\paragraph{The line under comment.}
Assume that chlorine is held on unimpregnated carbon by physical adsorption alone, that the molecules stay intact and that the carbon is inert. The filled pore volume $W$ follows the Dubinin--Radushkevich isotherm,
\begin{equation}
W=W_0\exp\!\left[-\left(\frac{A}{E}\right)^2\right],\qquad A=RT\ln\frac{p_s}{p},
\label{dr}
\end{equation}
where $W_0$ is the limiting volume, $E>0$ the characteristic energy per mole, $p$ the chlorine pressure and $p_s$ the saturation pressure of liquid chlorine at the same temperature $T$. At fixed loading, with no thermal expansion of the adsorbate,
\begin{equation}
q_{st}=\Delta H_{vap}+E\sqrt{\ln\frac{W_0}{W}} .
\label{result}
\end{equation}
The comments take $0<W<W_0$, hence $p<p_s$ and $A>0$. The amount adsorbed on a fixed mass of carbon is $n=W/v$, with $v$ the molar volume of the liquid.

\paragraph{``$q_{st}$'': which heat?}
Let $dn$ moles pass from gas at constant $T$ and $p$ into the pores. The surroundings do work $p v_g\,dn$ on the shrinking gas, where $v_g$ is its molar volume. The gas gives up internal energy $u_g\,dn$, and the adsorbate gains $dU_a$. By the first law the heat released is $(u_g+pv_g)\,dn-dU_a$. With $h_g=u_g+pv_g$,
\begin{equation}
q_{st}=h_g-\left(\frac{\partial U_a}{\partial n}\right)_T .
\label{def}
\end{equation}
Heat released counts as positive. In a closed vessel of fixed volume the work term is missing, and an ideal gas then releases $q_{st}-RT$ per mole.

\paragraph{``$\Delta H_{vap}$'': at which pressure?}
Vaporisation takes place at $p_s$, adsorption at $p$. The enthalpy of an ideal gas depends on temperature alone, so the same $h_g$ serves at both pressures. If the product of external pressure and condensed volume is dropped, the liquid has enthalpy $u_l$, its internal energy per mole, and
\begin{equation}
\Delta H_{vap}=h_g-u_l .
\label{vap}
\end{equation}

\section*{First derivation: follow the pressure along an isostere}

\paragraph{From heat to slope.}
Let $F_a(T,n)$ be the Helmholtz energy of the adsorbate. Its chemical potential is $\mu_a=(\partial F_a/\partial n)_T$, and $U_a=-T^2[\partial(F_a/T)/\partial T]_n$. Differentiating the second relation with respect to $n$ and exchanging the order of differentiation gives
\begin{equation}
\left(\frac{\partial U_a}{\partial n}\right)_T=-T^2\left[\frac{\partial(\mu_a/T)}{\partial T}\right]_n .
\label{gh}
\end{equation}
For the ideal gas, with a fixed reference pressure $p^\circ$,
\begin{equation}
\mu_g=\mu^\circ(T)+RT\ln\frac{p}{p^\circ},\qquad h_g=-T^2\frac{d(\mu^\circ/T)}{dT}.
\label{gas}
\end{equation}
At equilibrium $\mu_a=\mu_g$. Hold $n$ fixed and let $p$ change with $T$ so that equilibrium persists. Inserting \eqref{gas} in \eqref{gh} yields $(\partial U_a/\partial n)_T=h_g-RT^2(\partial\ln p/\partial T)_n$, and \eqref{def} becomes
\begin{equation}
q_{st}=RT^2\left(\frac{\partial\ln p}{\partial T}\right)_n .
\label{slope}
\end{equation}
The same steps for bulk liquid, whose equilibrium pressure is $p_s$, give
\begin{equation}
\Delta H_{vap}=RT^2\frac{d\ln p_s}{dT}.
\label{cc}
\end{equation}

\paragraph{``At fixed $W$'': what stays fixed?}
Equation \eqref{slope} holds $n$ fixed. Since $W=nv$, fixed $n$ means fixed $W$ when $v$ does not depend on $T$. This is where the clause about expansion enters. Solving \eqref{dr} for $A$ and taking the positive root, because $p<p_s$,
\begin{equation}
A=E\sqrt{\ln\frac{W_0}{W}} .
\label{root}
\end{equation}
With $E$ and $W_0$ independent of temperature, $A$ is constant along the isostere. The ratio $p_s/p$ is not: its logarithm is $A/(RT)$, which falls as $T$ rises.

\paragraph{The sign of the second term.}
Write the isotherm as
\begin{equation}
\ln p=\ln p_s-\frac{A}{RT}.
\label{lnp}
\end{equation}
At constant $A$ the derivative of $-A/(RT)$ is $+A/(RT^2)$. Multiplying the derivative of \eqref{lnp} by $RT^2$ and using \eqref{slope} and \eqref{cc},
\begin{equation}
q_{st}=\Delta H_{vap}+A=\Delta H_{vap}+E\sqrt{\ln\frac{W_0}{W}} .
\end{equation}
This is \eqref{result}.

\section*{Second derivation: add up the energy at one temperature}

\paragraph{A picture of the pores.}
Divide the pore space into small cells. The carbon lowers the energy of chlorine in a cell by $\varepsilon$ per mole, the depth of the cell. A cell is either empty or full of liquid with the bulk molar volume $v$ and bulk molar entropy. In a full cell the molar energy is therefore $u_l-\varepsilon$ and the molar free energy $\mu_l-\varepsilon$, with $\mu_l$ the chemical potential of bulk liquid. Boundaries between full and empty cells cost no energy.

\paragraph{Which cells are full?}
Filling a cell of volume $dW$ from gas at chemical potential $\mu_g$ changes the free energy of cell and gas supply by
\begin{equation}
\left(\mu_l-\varepsilon-\mu_g\right)\frac{dW}{v}.
\label{fill}
\end{equation}
Liquid is in equilibrium with vapour at $p_s$, so $\mu_l-\mu_g=RT\ln(p_s/p)=A$. The total is lowest when the cells with $\varepsilon>A$ are full and those with $\varepsilon<A$ are empty. Thus $A$ is the depth of the cell being filled at pressure $p$.

The measured volume $W$ at a given $A$ is then the volume of all cells deeper than $A$. Read this way, \eqref{dr} is a distribution of depths. The volume per unit depth is
\begin{equation}
g(\varepsilon)=-\frac{d}{d\varepsilon}\,W_0e^{-\varepsilon^2/E^2}
=\frac{2\varepsilon W_0}{E^2}\,e^{-\varepsilon^2/E^2}.
\label{g}
\end{equation}

\paragraph{The energy sum.}
The full cells contain
\begin{equation}
n=\frac1v\int_A^\infty g(\varepsilon)\,d\varepsilon,\qquad
U_a=\frac1v\int_A^\infty (u_l-\varepsilon)\,g(\varepsilon)\,d\varepsilon .
\label{sum}
\end{equation}
Put $x=A/E$. Then $n=(W_0/v)e^{-x^2}$, and integration by parts gives
\begin{equation}
U_a=nu_l-\frac{W_0E}{v}K(x),\qquad
K(x)=\int_x^\infty 2y^2e^{-y^2}dy=xe^{-x^2}+\frac{\sqrt\pi\,\operatorname{erfc}(x)}{2} .
\label{K}
\end{equation}
Now add a little gas at constant temperature. Since $dK/dx=-2x^2e^{-x^2}$ and $dn/dx=-(2xW_0/v)e^{-x^2}$,
\begin{equation}
\left(\frac{\partial U_a}{\partial n}\right)_T=u_l-Ex=u_l-A .
\label{partial}
\end{equation}
The added molecules enter cells of depth $A$; those already adsorbed keep their energy. Insert \eqref{partial} in \eqref{def} and use \eqref{vap}:
\begin{equation}
q_{st}=h_g-u_l+A=\Delta H_{vap}+A .
\end{equation}
The cells deeper than $A$ have total volume $W$, so $W=W_0e^{-A^2/E^2}$ and $A=E\sqrt{\ln(W_0/W)}$. This is \eqref{result} again, found without a temperature derivative of the isotherm.

\section*{What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item The gas is ideal from $p$ up to $p_s$.
\item The product of external pressure and condensed volume is dropped from the energies and chemical potentials of liquid and adsorbate.
\item $T$ lies between the triple point and the critical point of chlorine, so that $p_s$ and $\Delta H_{vap}$ are defined.
\item Adsorption is reversible, and the carbon is unchanged by it.
\end{itemize}
In an ideal mixture with a gas that is not adsorbed, $p$ is the partial pressure of chlorine. Its $h_g$ and $\mu_g$ keep the forms used above, so the result carries over to diluted chlorine.

\paragraph{The first route.}
It needs \eqref{dr} at the chosen loading over a small interval of temperature, with $E$, $W_0$ and $v$ constant there. It needs no picture of the pores.

\paragraph{The second route.}
It needs \eqref{dr} at one temperature, but adds a model: independent cells, each empty or full, holding liquid with the molar volume and entropy of the bulk. The entropy premise makes $\varepsilon$ an energy as well as a free energy. It takes the place of the first route's premise that $A$ is constant along an isostere.

\section*{Two clauses that need more room}

\paragraph{``Negligible expansion'': what has been dropped?}
Let $\alpha=(1/v)\,dv/dT$. At fixed $n$ the volume $W=nv$ now grows with temperature, and \eqref{root} gives $(\partial A/\partial T)_n=-\frac{1}{2}\alpha E^2/A$. Differentiating \eqref{lnp} with this included,
\begin{equation}
q_{st}=\Delta H_{vap}+A-T\left(\frac{\partial A}{\partial T}\right)_n
=\Delta H_{vap}+A+\frac{1}{2}\frac{\alpha TE^2}{A}.
\label{alpha}
\end{equation}
The ratio of the new term to $A$ is $\alpha T/[2\ln(W_0/W)]$. Expansion is therefore negligible beside $A$ when $\ln(W_0/W)\gg\alpha T/2$, a condition that fails as $W$ approaches $W_0$.

\paragraph{Where does expansion enter the second route?}
In the entropy of the liquid. The field of the carbon compresses the liquid in a deep cell to a pressure $P$. Let $v$ depend on $T$ but not on $P$. Equal chemical potential in all full cells requires $\mu_l+Pv-\varepsilon=\mu_g$, hence $Pv=\varepsilon-A$. The Maxwell relation $(\partial s/\partial P)_T=-(\partial v/\partial T)_P=-\alpha v$ then lowers the molar entropy by $\alpha(\varepsilon-A)$. Because $v$ does not change with $P$, the compression does no volume work, and the molar energy falls by $\alpha T(\varepsilon-A)$. The energy sum becomes
\begin{equation}
U_a=\frac1v\int_A^\infty\left[u_l-\varepsilon-\alpha T(\varepsilon-A)\right]g(\varepsilon)\,d\varepsilon .
\end{equation}
Differentiate with respect to $A$ and divide by $dn/dA=-g(A)/v$. The result is $(\partial U_a/\partial n)_T=u_l-A-\alpha TW/g(A)$. Since $W/g(A)=\frac{1}{2}E^2/A$, this reproduces \eqref{alpha}. For $\alpha=0$ the liquid in the cells has the bulk entropy, as the second derivation assumed.

\paragraph{``The first gas adsorbed releases the most heat.''}
Differentiating \eqref{result} at constant temperature,
\begin{equation}
\left(\frac{\partial q_{st}}{\partial W}\right)_T=-\frac{E}{2\sqrt{\ln(W_0/W)}\,W}<0 .
\end{equation}
Each increment releases less heat than the one before. There is no largest value, because $q_{st}$ grows without bound as $W\to0$. The total heat is finite nevertheless. Averaged over all gas taken up from zero loading to $W$, the heat per mole is
\begin{equation}
\bar q=\Delta H_{vap}+E\left[x+\frac{\sqrt\pi\,\operatorname{erfc}(x)\,e^{x^2}}{2}\right],\qquad x=\sqrt{\ln\frac{W_0}{W}},
\label{mean}
\end{equation}
which follows from \eqref{K} on division by $n$. At $W=W_0$ it equals $\Delta H_{vap}+\sqrt\pi\,E/2$.

With expansion the ordering changes near complete filling. By \eqref{alpha}, $q_{st}-\Delta H_{vap}=E[x+\alpha T/(2x)]$, which has its minimum at $x^2=\alpha T/2$, that is, at $W/W_0=e^{-\alpha T/2}$. Beyond that loading the heat rises again.

\paragraph{Numbers for a model bed.}
Take $T=$ 300~K and the assumed values $\Delta H_{vap}=$ 20~kJ/mol, $E=$ 12~kJ/mol and $\alpha=$ 0.002~K$^{-1}$. The results belong to this model, not to a particular carbon. All heats in the table are in kJ/mol; the mean is that of \eqref{mean}, without expansion.

\begin{center}
\begin{tabular}{cccc}
$W/W_0$ & $q_{st}$, $\alpha=0$ & mean $\bar q$ & $q_{st}$ with expansion\\
\hline
0.05 & 40.8 & 43.8 & 42.8\\
0.5 & 30.0 & 35.1 & 34.3\\
0.9 & 23.9 & 31.5 & 35.0
\end{tabular}
\end{center}

The second column falls throughout. The last column falls and then rises, with its minimum at $W/W_0=$ 0.741.

Without expansion $q_{st}$ keeps falling as the pores fill, whereas with expansion it turns upward beyond the marked minimum and climbs above the mean heat $\bar q$ calculated without expansion. The three heats are plotted against loading at $T=$ 300~K, with $\Delta H_{vap}=$ 20~kJ/mol and $E=$ 12~kJ/mol throughout and $\alpha=$ 0.002~K$^{-1}$ in the curve with expansion. At low loading the two curves for $q_{st}$ lie close together, and they separate strongly only towards complete filling.

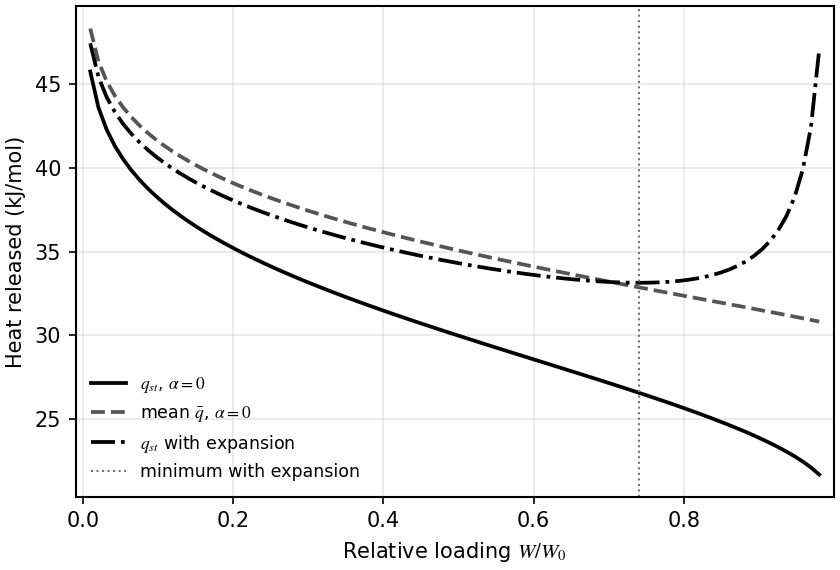

\paragraph{What the heat says about a warm bed.}
Keep $n$ fixed, set $\alpha=0$ and take $\Delta H_{vap}$ as constant between $T_1$ and $T_2$. Integrating \eqref{slope} gives
\begin{equation}
\frac{p(T_2)}{p(T_1)}=\exp\!\left[\frac{q_{st}}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\end{equation}
For the model bed at $W/W_0=$ 0.5, warming from 300~K to 320~K multiplies the equilibrium chlorine pressure by 2.12. The saturation pressure rises by the smaller factor 1.65, since $q_{st}>\Delta H_{vap}$.